\paragraph{What is held fixed.} The silicon is modelled as a homogeneous, isotropic, linearly elastic half-space with Young's modulus $E$ and Poisson's ratio $\nu$. A circular crack of radius $a$ lies parallel to the free surface at depth $h$. Gas in the crack exerts a uniform pressure $p$, counted as the excess over the pressure outside. The layer carries no in-plane stress, and deflections and slopes are small enough for linear theory. The crack holds a volume $V$, its opening integrated over its area. The pressure--volume compliance is
\begin{equation}
C=\frac{V}{p},\qquad E'=\frac{E}{1-\nu^2},
\label{def}
\end{equation}
where $E'$ is an abbreviation used below. By dimensional analysis $C=(a^3/E')\,f(a/h,\nu)$. The crossover radius $a_\times$ is defined as the radius at which the leading law for $a/h\to0$ meets the leading law for $a/h\to\infty$.

\paragraph{The deep crack as a half-space problem.} For $a/h\to0$ take the solid as infinite. The crack plane $z=0$ is then a mirror plane, so it carries no shear stress, and its normal displacement vanishes for $r>a$. It is enough to treat the half $z>0$. Let $u(r)$ be the displacement of its face into the material and $q(r)$ the normal pressure on the plane, with $q=p$ for $r<a$. Boussinesq's solution for a normal point force $P$ on a half-space gives the surface displacement $P/(\pi E' r)$. With the Hankel transform
\begin{equation}
\hat f(k)=\int_0^\infty f(r)J_0(kr)\,r\,dr,\qquad
f(r)=\int_0^\infty \hat f(k)J_0(kr)\,k\,dk,
\end{equation}
the two-dimensional Fourier transform of $1/(\pi E'r)$ is $2/(E'k)$. Superposition of point forces is a convolution, hence
\begin{equation}
\hat u(k)=\frac{2}{E'k}\,\hat q(k).
\label{half}
\end{equation}

\paragraph{Why the opening is an ellipsoid.} Try $u=U\sqrt{a^2-r^2}$ for $r<a$ and $u=0$ outside. This meets the displacement condition, and the pressure condition remains to be checked. First,
\begin{equation}
\int_0^a\frac{r J_0(kr)}{\sqrt{a^2-r^2}}\,dr=\frac{\sin ka}{k},
\label{sonine}
\end{equation}
which follows by setting $r=a\sin\varphi$, expanding $J_0$ in its power series and using $\int_0^{\pi/2}\sin^{2m+1}\varphi\,d\varphi=4^m(m!)^2/(2m+1)!$. The derivative of $\hat u/U$ with respect to $a$ is $a$ times the left side of \eqref{sonine}. Integration from zero radius gives
\begin{equation}
\hat u(k)=U\,\frac{\sin ka-ka\cos ka}{k^3}.
\end{equation}
Equation \eqref{half} then yields
\begin{equation}
q(r)=\frac{E'U}{2}\int_0^\infty\left(\frac{\sin ka}{k}-a\cos ka\right)J_0(kr)\,dk .
\label{pressure}
\end{equation}

\paragraph{Why that pressure is uniform.} Insert $J_0(kr)=\pi^{-1}\int_0^\pi\cos(kr\cos\theta)\,d\theta$ in the first term. For $r<a$ Dirichlet's integral gives
\begin{equation}
\int_0^\infty\frac{\sin ka\,\cos(kr\cos\theta)}{k}\,dk=\frac{\pi}{2}
\end{equation}
at every $\theta$, because $|r\cos\theta|<a$. The partial integrals are bounded, so the order of integration may be exchanged, and the first term of \eqref{pressure} contributes $\pi/2$. This value does not depend on $a$. Its derivative with respect to $a$ is $\int_0^\infty\cos ka\,J_0(kr)\,dk$, which therefore vanishes for $0<r<a$; differentiation under the integral is allowed since the differentiated integral converges uniformly on closed intervals of $a$ above $r$. Thus $q=\pi E'U/4$ for $0<r<a$, and the centre follows by continuity of the stress. Setting $q=p$ gives
\begin{equation}
U=\frac{4p}{\pi E'} .
\end{equation}
The field has finite elastic energy and decays at infinity, so Kirchhoff's uniqueness theorem makes it the solution.

\paragraph{Two faces, one volume.} Both faces move by $u$. The factor 2 in front counts them:
\begin{equation}
V_{\rm c}=2\int_0^a U\sqrt{a^2-r^2}\;2\pi r\,dr=\frac{4\pi}{3}Ua^3=\frac{16\,p\,a^3}{3E'} .
\label{crack}
\end{equation}

\paragraph{How weakly a small crack feels the surface.} The infinite-solid field leaves tractions on the plane $z=h$, where the real body has a free surface. Boussinesq's normal stress under a point force $P$ is $-3Pz^3/(2\pi R^5)$ with $R^2=r^2+z^2$. Starting from $\int_0^\infty e^{-kz}J_0(kr)\,dk=1/R$,
\begin{equation}
\int_0^\infty(1+kz)e^{-kz}J_0(kr)\,k\,dk=\left(-\partial_z+z\,\partial_z^2\right)\frac1R=\frac{3z^3}{R^5}.
\end{equation}
So each component $\hat q(k)$ reaches depth $z$ multiplied by $-(1+kz)e^{-kz}$. On the axis at $z=h$, with $t=a/h$, the remaining integrals are elementary:
\begin{equation}
-\frac{\sigma_{zz}}{p}=\frac{2}{\pi}\left[\arctan t-\frac{t(1-t^2)}{(1+t^2)^2}\right]
=\frac{16}{3\pi}\,t^3+O(t^5).
\label{axis}
\end{equation}
Away from the axis the power is the same. The exponential confines $k$ to order $1/h$, and there $\hat q\simeq 2pa^3k/(3\pi)$, so the normal traction is $p\,t^3$ times a function of $r/h$. The shear traction has the factor $kz\,e^{-kz}$ in place of $(1+kz)e^{-kz}$ and scales alike. To free the surface, apply the opposite tractions. They produce at the crack a stress of order $p\,t^3$, and by linearity the volume changes by a relative amount of order $(a/h)^3$. Hence \eqref{crack} is the leading law for $a/h\to0$.

\paragraph{The layer as a plate.} For $a/h\to\infty$ the layer above the crack bends as a thin plate. With $\zeta$ measured from its middle plane, bending to a curvature $\kappa$ in one direction and none in the other gives the stress $E'\zeta\kappa$, so the bending stiffness is
\begin{equation}
D=\int_{-h/2}^{h/2}E'\zeta^2\,d\zeta=\frac{E'h^3}{12}.
\end{equation}
The upward deflection $w(r)$ obeys Kirchhoff's plate equation,
\begin{equation}
\frac1r\frac{d}{dr}\left\{r\frac{d}{dr}\left[\frac1r\frac{d}{dr}\left(r\frac{dw}{dr}\right)\right]\right\}=\frac pD .
\end{equation}
Four integrations, with no point force and no singular slope at the centre, give
\begin{equation}
w=\frac{pr^4}{64D}+\frac{c_1r^2}{4}+c_2 .
\end{equation}
A clamped rim means $w(a)=0$ and $w'(a)=0$. The slope condition fixes $c_1=-pa^2/(8D)$, and the deflection condition then fixes $c_2=pa^4/(64D)$. The terms combine to a square:
\begin{equation}
w=\frac{p\,(a^2-r^2)^2}{64D}.
\label{deflection}
\end{equation}
The blister volume is
\begin{equation}
V_{\rm b}=\int_0^a w\,2\pi r\,dr=\frac{\pi p a^6}{192D}=\frac{\pi p a^6}{16E'h^3}.
\label{blister}
\end{equation}

\paragraph{Why the rim may be called clamped.} The rim is part of an elastic solid and turns a little. Its moment per unit length is $M=D\,w''(a)=pa^2/8$. Near the rim the lengths $a$ and $h$ separate, so dimensional analysis gives a rotation $\theta=\beta M/(E'h^2)$, where $\beta$ depends on $\nu$ alone. A plate whose rim turns by $\theta$ without further load has the extra deflection $\theta(a^2-r^2)/(2a)$ and the extra volume $\pi\theta a^3/4$. Relative to \eqref{blister} this is
\begin{equation}
\frac{\Delta V}{V_{\rm b}}=\frac{\beta}{2}\,\frac ha .
\label{rim}
\end{equation}
Shear across the plate adds a deflection of order $pa^2/(E'h)$, and the rim's shear force $pa/2$ adds a rotation of order $pa/(E'h)$. By reciprocity with that rotation, the rim moment $M$ shifts the rim by order $M/(E'h)$, that is $pa^2/(E'h)$. All three are of relative order $(h/a)^2$. The yielding of the substrate under the pressure and the rim's shear force is of order $pa/E'$, up to a logarithm of $a/h$, and so of relative order $(h/a)^3$ up to that logarithm. All these terms vanish for $h/a\to0$, which leaves \eqref{blister} as the leading law.

\paragraph{The intersection.} Divide \eqref{blister} by \eqref{crack}. Pressure, Young's modulus and Poisson's ratio cancel:
\begin{equation}
\frac{V_{\rm b}}{V_{\rm c}}=\frac{3\pi}{256}\left(\frac ah\right)^3 .
\label{ratio}
\end{equation}
Setting the ratio to one gives the crossover,
\begin{equation}
\boxed{\;\left(\frac{a_\times}{h}\right)^3=\frac{256}{3\pi}\;}
\label{result}
\end{equation}
or $a_\times/h=$ 3.006. In the limit $a\ll a_\times$ the compliance follows the buried crack and grows as $a^3$. In the limit $a\gg a_\times$ it follows the blister and grows as $a^6/h^3$.

At what radius do the two leading laws for the compliance meet? The figure shows both as $E'C/h^3$ against $a/h$, each extrapolated beyond its own limit; in this scaled form no material parameter remains to be fixed. On logarithmic axes they are straight lines of slopes 3 and 6 that cross at $a_\times/h=$ 3.006, with the buried-crack law the larger to the left and the blister law the larger to the right.

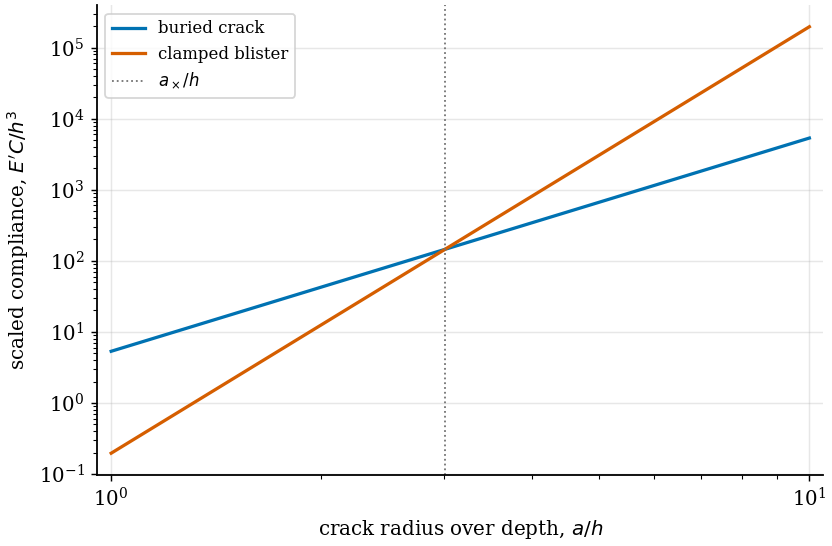

\paragraph{A scale, and no threshold.} The corrections found above tend to zero in the two limits, and the derivation does not give the compliance at $a_\times$ itself. Nor does a crack change its state there: \eqref{result} locates the meeting of two extrapolated laws. The place of such a meeting depends on the quantity compared. Take the energy release rate $G$ at fixed pressure. The potential energy of solid and load is $pV/2-pV=-p^2C/2$, so
\begin{equation}
G=\frac{p^2}{2}\,\frac{dC}{d(\pi a^2)}=\frac{p^2}{4\pi a}\,\frac{dC}{da}.
\end{equation}
The two laws give
\begin{equation}
G_{\rm c}=\frac{4p^2a}{\pi E'},\qquad
G_{\rm b}=\frac{3p^2a^4}{32E'h^3},\qquad
\frac{G_{\rm b}}{G_{\rm c}}=2\,\frac{V_{\rm b}}{V_{\rm c}} .
\end{equation}
The factor 2 is the ratio of the exponents 6 and 3. The release rates therefore meet at $(a/h)^3=128/(3\pi)$, or $a/h=$ 2.386, which is smaller than $a_\times/h$ by the factor $2^{-1/3}$.

\paragraph{Equal volume, different shape.} At $a_\times$ the two laws share a volume and differ in profile. The ellipsoidal opening has the central value $\delta_0=2Ua$ and the volume $\tfrac{2\pi}{3}a^2\delta_0$. The plate has the central value $w_0=pa^4/(64D)$ and the volume $\tfrac{\pi}{3}a^2w_0$. Equal volumes require $w_0=2\delta_0$.

\paragraph{Silicon implanted with hydrogen.} Let the implantation energy be 30 keV, and let the crack plane lie at an assumed depth $h=$ 300 nm. Equation \eqref{result} gives
\begin{equation}
a_\times=h\left(\frac{256}{3\pi}\right)^{1/3},
\end{equation}
which is 902 nm, or a crack diameter of 1800 nm.

The central openings need a modulus. The isotropic model solid receives the Voigt averages of the cubic stiffnesses,
\begin{equation}
B=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5},
\end{equation}
with $E=9B\mu/(3B+\mu)$ and $\nu=(3B-2\mu)/(6B+2\mu)$. The compiled values $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018) give $E=$ 166 GPa, $\nu=$ 0.218 and $E'=$ 174 GPa. At an assumed gas pressure of 100 MPa and at $a=a_\times$, the buried-crack law gives $\delta_0=$ 1.32 nm and the plate law gives $w_0=$ 2.64 nm. Both are below $h/50$, in keeping with the premise of small deflections. For this model layer, $a_\times$ is the radius at which the extrapolated buried-crack and blister volumes coincide.